Interstitial undersaturation in a carbon-rich layer: a miscounted conservation law and its repair

Mobile carbon leaving a carbon-rich silicon layer lowers the self-interstitial concentration inside it and so slows interstitial-driven boron diffusion. The first attempt below is wrong: it counts substitutional carbon as stored interstitials and finds no undersaturation.

1. The model

There are three species: self-interstitials (concentration C_I, diffusivity D_I), mobile interstitial carbon (C_M, D_M) and immobile substitutional carbon (C_C). The kick-out reaction links them:

substitutional carbon + self-interstitial ⇌ mobile carbon.

Write C_I* for the equilibrium self-interstitial concentration and s = C_I/C_I* for the saturation ratio. The premises are these:

• The problem is one-dimensional and symmetric about x = 0, with constant temperature and constant D_I and D_M.
• At t = 0 the layer |x| < L holds C_C = C₀, the surrounding silicon holds no carbon, and s = 1.
• Far from the layer the silicon stays carbon-free and is held at s = 1.
• Vacancies, clusters and other defect sources or sinks are left out.
• Kick-out is fast enough to be in local equilibrium, with a constant K such that KC_I* ≪ 1.

The last premise gives

C_M = K C_C C_I.   (1)

Carbon moves in its mobile form, so carbon conservation reads

∂(C_C + C_M)/∂t = D_M ∂²C_M/∂x².   (2)

By (1),

D_M C_M = D_C s C_C, where D_C = D_M K C_I*.   (3)

Since C_M ≪ C_C, equations (2) and (3) identify D_C as the carbon diffusivity at s = 1.

Boron is treated as a dilute tracer that diffuses through interstitials without disturbing them. Where s is uniform its diffusivity is sD_B*, with D_B* the equilibrium value. At constant s a Gaussian spike of initial standard deviation σ₀ broadens according to

σ² = σ₀² + 2sD_B*t.   (4)

The example is a layer with C₀ = 5 × 10¹⁹ cm⁻³ and L = 50 nm, with a boron spike of σ₀ = 3 nm at its centre, annealed for 7200 s at 800 °C. The following are assumed model parameters for that temperature, so all numerical results belong to the model:

D_I = 10⁻⁷ cm²/s
C_I* = 10¹⁰ cm⁻³
D_M = 5 × 10⁻⁶ cm²/s
KC_I* = 10⁻⁹
D_B* = 5 × 10⁻¹⁷ cm²/s

They give D_C = 5.00 × 10⁻¹⁵ cm²/s and D_I C_I* = 1000 cm⁻¹ s⁻¹.

2. The wrong attempt

The faulty argument runs as follows. Every substitutional carbon atom can be kicked into an interstitial position, so count it as an interstitial in storage. The stock is then C_I + C_M + C_C, and the two mobile species transport it:

∂(C_I + C_M + C_C)/∂t = ∂²(D_I C_I + D_M C_M)/∂x².   (W1, wrong)

Subtracting (2) removes every carbon term:

∂C_I/∂t = D_I ∂²C_I/∂x².   (W2, wrong)

With s = 1 initially and far away, the solution is

s = 1 at every position and time.   (W3, wrong)

Boron would then diffuse as if the carbon were absent, and (4) would give σ = 9 nm after the anneal.

3. The symptom

Audit the atoms in the layer. With s = 1, carbon obeys the ordinary diffusion equation with diffusivity D_C, so

C_C = (C₀/2){erf[(L − x)/(2√(D_C t))] + erf[(L + x)/(2√(D_C t))]}.

Averaging over the layer gives the fraction of carbon that has left:

f = 1 − erf(z) + [1 − exp(−z²)]/(z√π), where z = L/√(D_C t).

In the example f = 0.578, a loss of 2LC₀f = 2.89 × 10¹⁴ atoms per cm².

Each departing carbon atom gave up a lattice site, and a self-interstitial had to fill that site. Yet (W3) has no interstitial gradient, so no self-interstitial enters the layer. The initial stock of interstitial atoms of both kinds is 2LC_I*(1 + KC₀) = 6.00 × 10⁵ cm⁻².

The layer has therefore exported 4.8 × 10⁸ times as many interstitial atoms as it held, with no resupply. It cannot have done so by leaving sites empty, because the model has no vacancies. The solution creates silicon atoms from nothing.

4. The faulty line

The fault is in (W1). Let r be the net kick-out rate per volume, positive when mobile carbon is formed. Local equilibrium means that r is small compared with the separate forward and backward rates; it does not set r to zero. The species balances are

∂C_I/∂t = D_I ∂²C_I/∂x² − r,   (5a)
∂C_M/∂t = D_M ∂²C_M/∂x² + r,   (5b)
∂C_C/∂t = −r.   (5c)

A weighted sum aC_I + bC_M + cC_C has the reaction term (−a + b − c)r, so the reaction conserves it when b = a + c. Total carbon, with weights (0, 1, 1), passes this test. The stock in (W1), with weights (1, 1, 1), fails it: its balance needs a term −r on the right. Omitting that term amounts to replacing, free of charge, each self-interstitial that kick-out consumes.

The quantity to count is the number of atoms in excess of lattice sites. A self-interstitial counts as one, and so does a mobile carbon atom. Substitutional carbon is one atom on one site and counts as zero. The weights (1, 1, 0) pass the test.

5. The mended derivation

Adding (5a) and (5b) gives

∂(C_I + C_M)/∂t = −∂J/∂x, where J = −∂(D_I C_I + D_M C_M)/∂x.   (6)

J is the net flux of excess atoms. Now add the quasi-steady premise: the storage term on the left of (6) is dropped, and with it the initial condition on s. Then J is independent of x. Symmetry makes J zero at the centre, so it is zero throughout. The outward flux of mobile carbon is matched by an inward flux of self-interstitials.

It follows that D_I C_I + D_M C_M is uniform. Its value is fixed in the distant silicon, where C_M = 0 and C_I = C_I*:

D_I C_I + D_M C_M = D_I C_I*.   (7)

Inserting (3) gives s(D_I C_I* + D_C C_C) = D_I C_I*, or

C_I/C_I* = 1/[1 + D_C C_C/(D_I C_I*)].   (8)

Here C_C is the local, current concentration of substitutional carbon. The result holds under the premises of section 1 together with the quasi-steady premise. The audit now balances, because the undersaturation supplies the gradient that brings in one silicon atom for each carbon atom leaving.

Using (3), (7) and (8) in (2), with C_M ≪ C_C, gives the carbon equation:

∂C_C/∂t = −D_I C_I* ∂²s/∂x² = ∂/∂x (D_C s² ∂C_C/∂x).   (9)

Carbon thus slows its own spreading, with an effective diffusivity D_C s².

6. The size of the error

The wrong attempt overestimates C_I by the factor 1 + D_C C_C/(D_I C_I*). This factor exceeds 2 once C_C exceeds D_I C_I*/D_C = 2.00 × 10¹⁷ cm⁻³. At C₀ it is 251.

The saturation ratio s is plotted against the local carbon concentration C_C for the wrong result (W3) and the mended result (8), with D_C = 5.00 × 10⁻¹⁵ cm²/s and D_I C_I* = 1000 cm⁻¹ s⁻¹ held fixed. The two nearly agree well below C_C = D_I C_I*/D_C, the concentration at which (8) gives s = 1/2. Well above it the mended curve falls as 1/C_C and reaches 0.00398 at C₀, while the wrong one stays at 1.

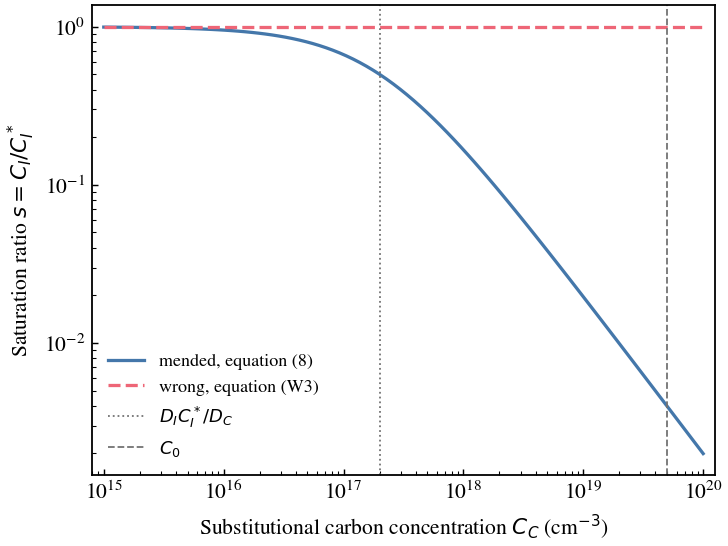

To use that value throughout the anneal, the centre of the layer must keep its carbon. Define the weighted mean

C_av = (1/L) ∫ (1 − |x|/L) C_C dx, taken from −L to L.

Integrating (9) by parts gives

dC_av/dt = −2D_I C_I*[s(L) − s(0)]/L².

Since 0 < s ≤ 1, the mean falls by less than 2D_I C_I*t/L², which is 1.2% of C₀. Diffusion keeps the maximum of this symmetric profile at the centre, so the concentration there lies between C_av and C₀. The central value of s therefore stays between 0.00398 and 0.00403. Taking s as constant and uniform across the spike, at the first of these values, gives:

Saturation ratio s: wrong 1; mended 0.00398.
Boron diffusivity: wrong 5 × 10⁻¹⁷ cm²/s; mended 1.99 × 10⁻¹⁹ cm²/s.
Gain in spike variance: wrong 72 nm²; mended 0.287 nm².
Final spike width σ: wrong 9 nm; mended 3.05 nm.
Carbon diffusivity at C₀: wrong 5.00 × 10⁻¹⁵ cm²/s; mended 7.94 × 10⁻²⁰ cm²/s.

The miscount overstates the boron diffusivity and the variance gain by a factor of 251, and the final width by a factor of 2.95. It predicts that the spike widens by 6.0 nm, whereas the mended model gives 0.047 nm.